# Exchange-correlation potential from local force balance

## Statement

Let $n$ be the particle density and $\mathbf j$ the particle current density. Repeated indices are summed, and $\partial_i$ acts on $\mathbf r$. Consider nonrelativistic electrons with a spin-independent interaction $w(|\mathbf r-\mathbf r'|)$ and no magnetic field. Suppose that a Kohn-Sham system with a scalar potential $v_s=v_{\rm ext}+v_H+v_{xc}$ has the same $n$ and $\mathbf j$, where $v_H(\mathbf r)=\int n(\mathbf r')\,w\,d^3r'$. The exchange-correlation force per particle, $F_{xc,i}=-\partial_i v_{xc}$, then obeys

$$nF_{xc,i}=-\partial_jP_{xc,ij},\qquad P_{xc,ij}=T_{ij}-T^{s}_{ij}+W^{xc}_{ij}.$$

Here $T$ and $T^s$ are the momentum fluxes of the interacting and the Kohn-Sham system, and $W^{xc}$ is the interaction stress without its Hartree part. All three are symmetric.

- If $P_{xc}$ falls off faster than $r^{-3}$, the net exchange-correlation force and torque vanish.
- If the system varies along $x$ alone, as at a planar jellium surface, and $n>0$ between $x_0$ and $x$, then

$$v_{xc}(x,t)=v_{xc}(x_0,t)+\int_{x_0}^{x}\frac{1}{n(x',t)}\,\frac{\partial P_{xc,xx}(x',t)}{\partial x'}\,dx'.$$

In this planar case equality of $n$ suffices. Continuity gives both systems the same $\partial_xj_x$, and $j_x$ vanishes far outside the surface in both.

## Smallest model: two electrons in a jellium film

Two electrons in a spin singlet move along the normal $x$ of a model metal film. The model is one-dimensional, so $n$ is a number per length and $P_{xc}$ a force. A uniform positive background of density $n_+$ gives an electron the potential energy $\tfrac12m\omega_0^2x^2$ with $\omega_0^2=e^2n_+/(\varepsilon_0m)$, and the model continues this parabola to all $x$. The repulsion is taken as $w=-\tfrac12\kappa(x_1-x_2)^2$. At $t=0$ the external frequency is switched from $\omega_0$ to $\omega_1$, starting from the ground state.

With $X=(x_1+x_2)/\sqrt2$ and $Y=(x_1-x_2)/\sqrt2$ the problem separates into two oscillators. Their frequencies are $\omega_i$ and $\Omega_i=\sqrt{\omega_i^2-2\kappa/m}$, where $i=0$ before and $i=1$ after the switch; both $\Omega_i$ are taken real and positive. The variances $A=\langle X^2\rangle$ and $B=\langle Y^2\rangle$ are

$$A=\frac{\hbar}{2m\omega_0}\Big[\cos^2\omega_1t+\frac{\omega_0^2}{\omega_1^2}\sin^2\omega_1t\Big],\qquad
B=\frac{\hbar}{2m\Omega_0}\Big[\cos^2\Omega_1t+\frac{\Omega_0^2}{\Omega_1^2}\sin^2\Omega_1t\Big].$$

The density is $n=2e^{-\frac12x^2/s}/\sqrt{2\pi s}$ with $s=(A+B)/2$. The exact stress and potential, with $v_{xc}(0,t)=0$, are

$$P_{xc}=n\Big[\frac{D}{ms}-\kappa A\Big],\qquad D=\frac{\hbar^2(A-B)^2+m^2(B\dot A-A\dot B)^2}{16AB},$$

$$v_{xc}=\tfrac12k_{xc}x^2,\qquad k_{xc}=\frac{\kappa A}{s}-\frac{D}{ms^2}.$$

In the ground state, with $\eta=\Omega_0/\omega_0$,

$$k_{xc}=m\omega_0^2\,\frac{\eta^2(1-\eta)(3+\eta)}{(1+\eta)^2}.$$

### Numbers

The assumed parameters are $n_+=$ 180 nm⁻³ and $\eta=$ 0.5. They give $\hbar\omega_0=$ 15.8 eV and $\kappa/(m\omega_0^2)=(1-\eta^2)/2=$ 0.375. The switch is $\omega_1/\omega_0=$ 1.2. Curvatures in the table are in units of $m\omega_0^2$. The column "inversion" comes from the Kohn-Sham equation without use of $P_{xc}$, as derived below. The last column is $v_{xc}$ at $x=\sqrt s$, the inflection point of the density profile.

| $\omega_0t$ | $\sqrt s$ (nm) | $\kappa A/s$ | $D/(ms^2)$ | $k_{xc}$, force balance | $k_{xc}$, inversion | $v_{xc}(\sqrt s)$ (eV) |
|---|---|---|---|---|---|---|
| 0 | 0.0602 | 0.250 | 0.0556 | 0.194 | 0.194 | 1.15 |
| 1 | 0.0497 | 0.270 | 0.0944 | 0.176 | 0.176 | 0.706 |
| 2 | 0.0439 | 0.405 | 0.0115 | 0.393 | 0.393 | 1.23 |

The two curvature columns agree at each instant. These values belong to the model film.

The interaction term $\kappa A/s$ is larger than the kinetic term $D/(ms^2)$ throughout the plotted interval, so their difference $k_{xc}$ stays positive. The three curvatures are plotted against the time after the switch, for $\eta=$ 0.5 and $\omega_1/\omega_0=$ 1.2. Near $\omega_0t=4$ the two terms almost cancel, and $k_{xc}$ is only 0.027 $m\omega_0^2$.

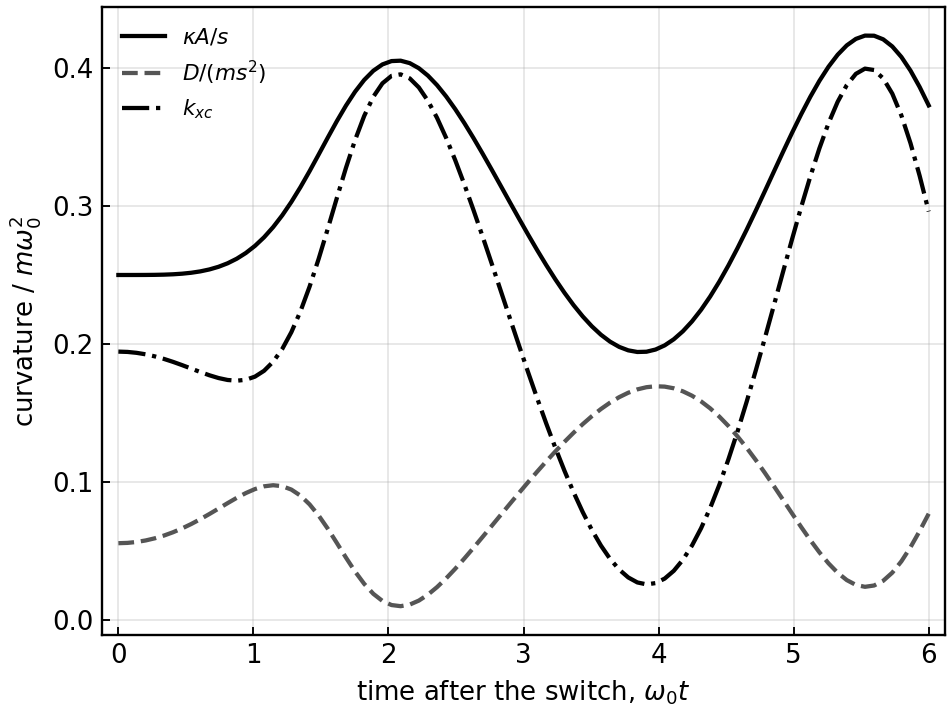

## Proof of the general statement

**Momentum balance.** Let $\rho_1(\mathbf r,\mathbf r')$ be the spin-summed one-particle density matrix and $\rho_2$ the pair density, normalised to $N(N-1)$. The equation of motion of the current is

$$m\,\partial_tj_i=-n\,\partial_iv_{\rm ext}-\partial_jT_{ij}-\int(\partial_iw)\,\rho_2(\mathbf r,\mathbf r')\,d^3r',$$

$$T_{ij}=\frac{\hbar^2}{2m}\Big[(\partial_i\partial'_j+\partial_j\partial'_i)\rho_1(\mathbf r,\mathbf r')\big|_{\mathbf r'=\mathbf r}-\tfrac12\partial_i\partial_jn\Big].$$

Write $\rho_2=n(\mathbf r)n(\mathbf r')+\gamma(\mathbf r,\mathbf r')$. The product term gives the Hartree force density $-n\,\partial_iv_H$.

**Interaction stress.** The remaining force density is $f_i=-\int(\partial_iw)\gamma\,d^3r'$. Set $\mathbf u=\mathbf r-\mathbf r'$, and average this expression with the one obtained by $\mathbf u\to-\mathbf u$. Since $\gamma$ is symmetric in its arguments,

$$f_i=\frac12\int d^3u\,\frac{u_i}{u}\,w'(u)\,\big[\gamma(\mathbf r+\mathbf u,\mathbf r)-\gamma(\mathbf r,\mathbf r-\mathbf u)\big].$$

The bracket equals $\partial_j\int_0^1u_j\,\gamma(\mathbf r+\lambda\mathbf u,\mathbf r-(1-\lambda)\mathbf u)\,d\lambda$. Hence $f_i=-\partial_jW^{xc}_{ij}$ with the symmetric tensor

$$W^{xc}_{ij}=-\frac12\int d^3u\,\frac{u_iu_j}{u}\,w'(u)\int_0^1\gamma(\mathbf r+\lambda\mathbf u,\mathbf r-(1-\lambda)\mathbf u)\,d\lambda.$$

**Comparison.** The Kohn-Sham balance is $m\,\partial_tj_i=-n\,\partial_i(v_{\rm ext}+v_H+v_{xc})-\partial_jT^s_{ij}$. Subtracting it from the interacting balance at equal $n$ and $\mathbf j$ gives $n\,\partial_iv_{xc}=\partial_jP_{xc,ij}$, which is the stated force law.

**Force and torque.** The integral of $\partial_jP_{xc,ij}$ is a surface term, which vanishes. For the torque, integration by parts gives

$$-\int\epsilon_{kli}\,r_l\,\partial_jP_{xc,ij}\,d^3r=\int\epsilon_{kli}\,P_{xc,il}\,d^3r=0,$$

because $P_{xc}$ is symmetric and $\epsilon_{kli}$ antisymmetric in $l,i$.

**Planar case.** When $P_{xc}$ depends on $x$ alone, the $x$ component reads $n\,\partial_xv_{xc}=\partial_xP_{xc,xx}$. Division by $n$ and integration give the stated potential.

## Proof for the model

**Kinetic part.** In one dimension $T$ is $1/m$ times the second momentum moment of the one-particle Wigner function, normalised to $n$. Here this function is Gaussian. Let $\Pi=\langle p^2\rangle$ and $C=\tfrac12\langle xp+px\rangle=m\dot s/2$ for one electron. At fixed $x$ the momentum has mean $Cx/s$ and variance $\Pi-C^2/s$, so

$$T=\frac nm\Big[\Pi-\frac{C^2}{s}+\frac{C^2x^2}{s^2}\Big].$$

The Kohn-Sham state is one doubly occupied Gaussian orbital with the same $s$ and $C$. It is pure, so its second moment $\Pi_s$ obeys $\Pi_ss-C^2=(\hbar/2)^2$. Therefore $T-T^s=n[\Pi s-C^2-(\hbar/2)^2]/(ms)$.

The oscillators $X$ and $Y$ are pure Gaussians too, so $A\langle P_X^2\rangle=(\hbar/2)^2+(m\dot A/2)^2$ and $B\langle P_Y^2\rangle=(\hbar/2)^2+(m\dot B/2)^2$. Inserting $\Pi=\tfrac12(\langle P_X^2\rangle+\langle P_Y^2\rangle)$ turns $\Pi s-C^2-(\hbar/2)^2$ into $D$.

**Interaction part.** With one electron at $x$, the mean position of the other is $x(A-B)/(A+B)$. The force density beyond Hartree is

$$\kappa\int(x-x')\,\gamma(x,x')\,dx'=\kappa n\Big[x-x\,\frac{A-B}{A+B}-2x\Big]=-\frac{\kappa A}{s}\,x\,n.$$

Since $\partial_xn=-xn/s$, this equals $-\partial_xW^{xc}$ with $W^{xc}=-\kappa An$. The sum of both parts is the stated $P_{xc}$. The bracket in $P_{xc}$ does not depend on $x$, so $(1/n)\partial_xP_{xc}=k_{xc}x$, and integration from 0 gives $v_{xc}=\tfrac12k_{xc}x^2$.

**Inversion without the stress.** Let $b=\sqrt s$. The Kohn-Sham orbital has the velocity field $x\dot b/b$, and its Schrödinger equation requires $v_s=\tfrac12k_sx^2$, up to a function of time, with

$$k_s=\frac{(\hbar/2)^2}{ms^2}-m\frac{\ddot b}{b}.$$

The Hartree potential is $-\kappa x^2$ plus a function of time, so $k_{xc}=k_s-m\omega_1^2+2\kappa$.

To compare, use the oscillator equations $\ddot A=2\langle P_X^2\rangle/m^2-2\omega_1^2A$ and $\ddot B=2\langle P_Y^2\rangle/m^2-2\Omega_1^2B$. They give

$$\frac{m\ddot s}{2s}=\frac{\Pi}{ms}-m\omega_1^2+\frac{\kappa B}{s}.$$

With $\ddot b/b=\tfrac12\ddot s/s-(\tfrac12\dot s/s)^2$ and $C=m\dot s/2$, the inversion becomes

$$k_{xc}=2\kappa-\frac{\kappa B}{s}-\frac{D}{ms^2}=\frac{\kappa A}{s}-\frac{D}{ms^2},$$

where the last step uses $s=(A+B)/2$. This is the curvature from the force balance, for all $t\ge0$.